\section*{Appendix: The chain-branching pressure limit of silane oxidation}

\subsection*{A.1 Premises}

The gas is a mixture of silane, oxygen and an inert diluent. Square brackets denote number densities, rate coefficients are defined per molecule, and $y_j$ is the mole fraction of species $j$. The results hold under four premises.

(i) The gas is ideal and spatially uniform, and it is held at temperature $T$ and pressure $p$. Its total number density is
\begin{equation}
[\mathrm{M}]=\frac{p}{k_{\mathrm B}T}.
\label{eq:ideal}
\end{equation}

(ii) The chain consists of five irreversible steps that obey mass action:
\begin{equation}
\begin{aligned}
\mathrm{SiH_3+O_2} &\to \mathrm{SiH_3O+O} && (k_1),\\
\mathrm{SiH_3+O_2+M} &\to \text{inert products}+\mathrm{M} && (k_2),\\
\mathrm{O+SiH_4} &\to \mathrm{OH+SiH_3} && (k_3),\\
\mathrm{OH+SiH_4} &\to \mathrm{H_2O+SiH_3} && (k_4),\\
\mathrm{SiH_3O+SiH_4} &\to \mathrm{SiH_3OH+SiH_3} && (k_5).
\end{aligned}
\label{eq:mech}
\end{equation}
Water, silanol and the products of step 2 react no further. All five coefficients are positive and independent of pressure, so step 2 is of third order at every pressure considered. Each species $j$ acts as a third body with its own coefficient $k_{2,j}$, and $k_2=\sum_j y_jk_{2,j}$ is the mixture average.

(iii) The four radicals $\mathrm{SiH_3}$, O, OH and $\mathrm{SiH_3O}$ are traces. Reactions between two radicals are omitted, and $[\mathrm{SiH_4}]$ and $[\mathrm{O_2}]$ are positive constants. The equations therefore describe the onset of reaction, before the reactants are depleted.

(iv) An initiation process supplies $\mathrm{SiH_3}$ at a constant rate $S\ge0$ per unit volume. No radicals are lost to walls. Removal by flow is absent until Section A.5 introduces it.

\subsection*{A.2 Rate equations and radical balance}

By premise (iii), every step is of first order in one radical. Define the positive, constant frequencies
\begin{equation}
a=k_1[\mathrm{O_2}],\qquad b=k_2[\mathrm{O_2}][\mathrm{M}],\qquad c_i=k_i[\mathrm{SiH_4}]\quad(i=3,4,5),
\label{eq:freq}
\end{equation}
and let $x_1,x_2,x_3,x_4$ be the densities of $\mathrm{SiH_3}$, O, OH and $\mathrm{SiH_3O}$, in that order. Adding the production and loss terms of each radical gives
\begin{equation}
\frac{d\mathbf{x}}{dt}=A\mathbf{x}+\begin{pmatrix}S\\0\\0\\0\end{pmatrix},\qquad
A=\begin{pmatrix}
-(a+b)&c_3&c_4&c_5\\
a&-c_3&0&0\\
0&c_3&-c_4&0\\
a&0&0&-c_5
\end{pmatrix}.
\label{eq:rate}
\end{equation}
The source and the off-diagonal elements of $A$ are non-negative. A density that reaches zero thus has a non-negative derivative, and densities that start non-negative remain so.

The sum of steps 1, 3, 4 and 5 is one complete branching cycle,
\begin{equation}
\mathrm{SiH_3+O_2+3\,SiH_4\to 3\,SiH_3+H_2O+SiH_3OH}.
\label{eq:cycle}
\end{equation}
It gains two silyl radicals, whereas step 2 loses one. Within the cycle an O atom yields two silyl radicals, one directly and one through OH, while OH and $\mathrm{SiH_3O}$ yield one each. Weighting the radicals by these yields defines $N=x_1+2x_2+x_3+x_4$. In the corresponding sum of the rows of Eq.~\eqref{eq:rate}, all terms containing $c_3$, $c_4$ or $c_5$ cancel:
\begin{equation}
\frac{dN}{dt}=(2a-b)\,x_1+S.
\label{eq:balance}
\end{equation}
The chain therefore adds to the weighted population when $b<2a$ and subtracts from it when $b>2a$. The eigenvalues of $A$ determine the resulting time dependence.

\subsection*{A.3 Condition for exponential growth}

A matrix and its transpose have the same eigenvalues, so we may seek a row vector $\mathbf{u}$ with $\mathbf{u}A=\lambda\mathbf{u}$. Modes that do not decay have $\mathrm{Re}\,\lambda\ge0$, and in this half-plane no factor $\lambda+c_i$ vanishes. The third, fourth and second columns of $A$ give
\begin{equation}
u_3=\frac{c_4u_1}{\lambda+c_4},\qquad
u_4=\frac{c_5u_1}{\lambda+c_5},\qquad
u_2=\frac{c_3(u_1+u_3)}{\lambda+c_3}.
\label{eq:weights}
\end{equation}
If $u_1$ were zero the whole vector would vanish, so we set $u_1=1$. The first column, $-(a+b)+a(u_2+u_4)=\lambda$, then becomes the characteristic equation
\begin{equation}
F(\lambda)\equiv\lambda+a+b-aG(\lambda)=0,
\label{eq:char}
\end{equation}
where
\begin{equation}
G(\lambda)=\frac{c_3}{\lambda+c_3}\left(1+\frac{c_4}{\lambda+c_4}\right)+\frac{c_5}{\lambda+c_5}.
\label{eq:G}
\end{equation}
On the real half-line $\lambda\ge0$, $G$ decreases strictly from $G(0)=3$ towards zero. Hence $F$ increases strictly and without bound from
\begin{equation}
F(0)=b-2a.
\label{eq:F0}
\end{equation}
There is one positive root, $\lambda_+$, if $b<2a$, and none otherwise.

To bound the complex roots, take a real $\sigma\ge0$ with $F(\sigma)\ge0$ and any $\lambda\ne\sigma$ with $\mathrm{Re}\,\lambda\ge\sigma$. Since $|\lambda+c_i|\ge\sigma+c_i$, the triangle inequality gives $|G(\lambda)|\le G(\sigma)$. It follows that
\begin{equation}
|\lambda+a+b|>\sigma+a+b\ge aG(\sigma)\ge a|G(\lambda)|,
\label{eq:bound}
\end{equation}
so this $\lambda$ cannot satisfy Eq.~\eqref{eq:char}. Three cases result.

For $b>2a$, choose $\sigma=0$. Zero is not a root, and Eq.~\eqref{eq:bound} excludes the rest of the closed right half-plane. Every eigenvalue has a negative real part, and any added radicals die away.

For $b=2a$, the same choice shows that every eigenvalue other than zero has a negative real part. Equation~\eqref{eq:balance} integrates to $N(t)=N(0)+St$, so there is no exponential growth.

For $b<2a$, the choice $\sigma=\lambda_+$ shows that $\lambda_+$ is the eigenvalue of largest real part. Its weights in Eq.~\eqref{eq:weights} are all positive. Multiplying Eq.~\eqref{eq:rate} by $\mathbf{u}$ shows that $U=\mathbf{u}\mathbf{x}$ obeys $dU/dt=\lambda_+U+S$, whence
\begin{equation}
U(t)=\left[U(0)+\frac{S}{\lambda_+}\right]e^{\lambda_+t}-\frac{S}{\lambda_+}.
\label{eq:growth}
\end{equation}
The total radical density lies between $U/\max_i u_i$ and $U/\min_i u_i$. It therefore grows exponentially from any non-zero seed or source.

The growth rate can be bracketed. Because $G(\lambda_+)<3$, Eq.~\eqref{eq:char} gives $\lambda_+<2a-b$. Each term of $G$ is a positive, decreasing, convex function or a product of two such functions, so $G$ is convex and $F$ is concave. Thus $0=F(\lambda_+)\le F(0)+F'(0)\lambda_+$. Differentiating Eq.~\eqref{eq:G} gives $G'(0)=-(2/c_3+1/c_4+1/c_5)$, and with $F'=1-aG'$ we obtain
\begin{equation}
\frac{2a-b}{1+a\,(2/c_3+1/c_4+1/c_5)}\le\lambda_+<2a-b.
\label{eq:bracket}
\end{equation}
Both bounds vanish as $b$ approaches $2a$.

\subsection*{A.4 The pressure limit and the state above it}

Inserting Eq.~\eqref{eq:freq} into $b<2a$ cancels the oxygen density. With Eq.~\eqref{eq:ideal}, the radicals grow exponentially if and only if
\begin{equation}
[\mathrm{M}]<[\mathrm{M}]^*=\frac{2k_1}{k_2},
\qquad\text{that is,}\qquad
p<p^*=\frac{2k_1k_{\mathrm B}T}{k_2}.
\label{eq:limit}
\end{equation}
This is an upper limit because, at fixed temperature and composition, the termination frequency $b$ scales as $p^2$ and the branching frequency $a$ as $p$. The coefficients $k_3$, $k_4$ and $k_5$ affect the growth rate but are absent from the limit. Composition enters $p^*$ through the average $k_2$.

Above the limit all eigenvalues have negative real parts, so every solution of Eq.~\eqref{eq:rate} relaxes to a single steady state. Setting $dN/dt=0$ in Eq.~\eqref{eq:balance}, and the last three rows of Eq.~\eqref{eq:rate} to zero, gives
\begin{equation}
x_1=\frac{S}{b-2a},\qquad c_3x_2=c_4x_3=c_5x_4=ax_1.
\label{eq:steady}
\end{equation}
Steps 3 to 5 then consume silane at the rate $3ax_1$. Since $b/a=2p/p^*$, the number of silane molecules that they consume per initiating radical is
\begin{equation}
\nu=\frac{3ax_1}{S}=\frac{3a}{b-2a}=\frac{3}{2\,(p/p^*-1)}.
\label{eq:length}
\end{equation}
This chain length is finite for $p>p^*$ and diverges as $p$ falls to $p^*$.

The mixture above the limit is metastable to branching in the following sense. At the fixed temperature of premise (i), it retains its fuel and oxygen apart from a consumption proportional to $S$, and it recovers from an injection of radicals. The same mixture branches once its pressure is lowered below $p^*$.

\subsection*{A.5 Removal by flow and dilution}

Let the gas now occupy a well-stirred volume with residence time $\tau$, fed so that the reactant densities stay constant. Every radical is removed at the frequency $w=1/\tau$. This replaces $A$ by $A-wI$, with $I$ the unit matrix, and lowers every eigenvalue by $w$. Exponential growth requires $\lambda_+>w$, which is equivalent to $F(w)<0$ because $F$ increases. Dividing this inequality by $k_2[\mathrm{O_2}]$ gives
\begin{equation}
[\mathrm{M}]<\frac{k_1}{k_2}\bigl[G(w)-1\bigr]-\frac{w}{k_2[\mathrm{O_2}]}.
\label{eq:flow}
\end{equation}
For $w>0$ we have $G(w)<3$, so the right-hand side is smaller than $2k_1/k_2$. With flow, $p<p^*$ remains necessary for growth but is no longer sufficient.

Suppose that added diluent divides both reactant mole fractions by a factor $f$, at fixed $p$, $T$, $k_2$ and $\tau$. Every frequency in Eq.~\eqref{eq:freq} is divided by $f$, and so is $\lambda_+$, while $p^*$ is unchanged. Without flow, no finite dilution of this kind stops the branching. With flow, the net growth rate is $\lambda_+/f-w$, where $\lambda_+$ refers to the undiluted mixture, and added radicals decay when
\begin{equation}
f>f^*=\lambda_+\tau.
\label{eq:dilution}
\end{equation}

\subsection*{A.6 Numerical illustration}

Silane leaks into the hot foreline of an oxidation furnace at $T=700$~K and $p=100$~Pa. The resulting mixture contains $1$\% silane and $5$\% oxygen by mole, the rest being inert. We model the hot section as a well-stirred volume with an assumed residence time $\tau=0.1$~s. The rate coefficients at this temperature are also assumed parameters: $k_1=10^{-12}$, $k_3=10^{-11}$, $k_4=2 \times 10^{-11}$ and $k_5=10^{-12}$, all in $\mathrm{cm^3\,s^{-1}}$, and $k_2=10^{-30}\ \mathrm{cm^6\,s^{-1}}$. The results below are those of this model.

Over what range of pressure do the radicals of this mixture multiply? The figure shows $\lambda_+$ and its bounds from Eq.~\eqref{eq:bracket} against $p$, at $T=700$~K and fixed composition, together with the removal frequency $w=10\ \mathrm{s^{-1}}$. The rate $\lambda_+$ first rises almost in proportion to $p$, passes through a maximum and falls towards zero as $p$ approaches $p^*$, so it exceeds $w$ only in a window that contains the foreline pressure and ends just below $p^*$.

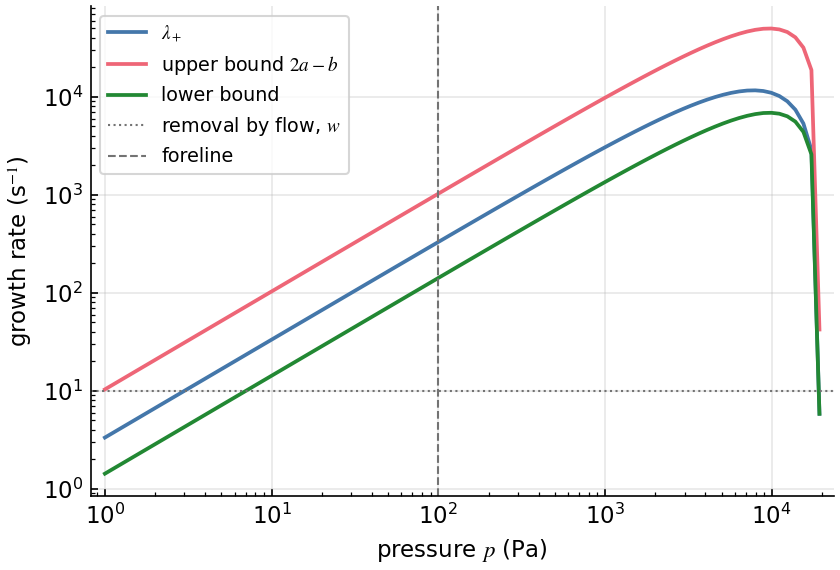

Equation~\eqref{eq:limit} gives
\begin{equation}
[\mathrm{M}]^*=2.00 \times 10^{18}\ \mathrm{cm^{-3}},\qquad p^*=19.3\ \mathrm{kPa}.
\end{equation}
The foreline, with $[\mathrm{M}]=1.03 \times 10^{16}\ \mathrm{cm^{-3}}$, lies below this limit. Its frequencies, in $\mathrm{s^{-1}}$, are $a=517$, $b=5.35$, $c_3=1030$, $c_4=2070$ and $c_5=103$. The positive root of Eq.~\eqref{eq:char} is
\begin{equation}
\lambda_+=331\ \mathrm{s^{-1}},
\end{equation}
between the bounds $142\ \mathrm{s^{-1}}$ and $1030\ \mathrm{s^{-1}}$ of Eq.~\eqref{eq:bracket}. It exceeds $w=10\ \mathrm{s^{-1}}$, so the radicals multiply in spite of the flow, with an $e$-folding time $1/(\lambda_+-w)=3.12$~ms. By Eq.~\eqref{eq:dilution}, stopping the growth at this pressure and residence time takes a dilution by more than $f^*=33.1$.

If the same mixture instead stands without flow at $100$~kPa and the same temperature, then $p/p^*=5.17$. It is metastable to branching, and by Eq.~\eqref{eq:length} the chain consumes $\nu=0.359$ silane molecules per initiating radical. Lowering the pressure of this standing mixture at fixed temperature and composition brings it into the branching regime below $19.3$~kPa.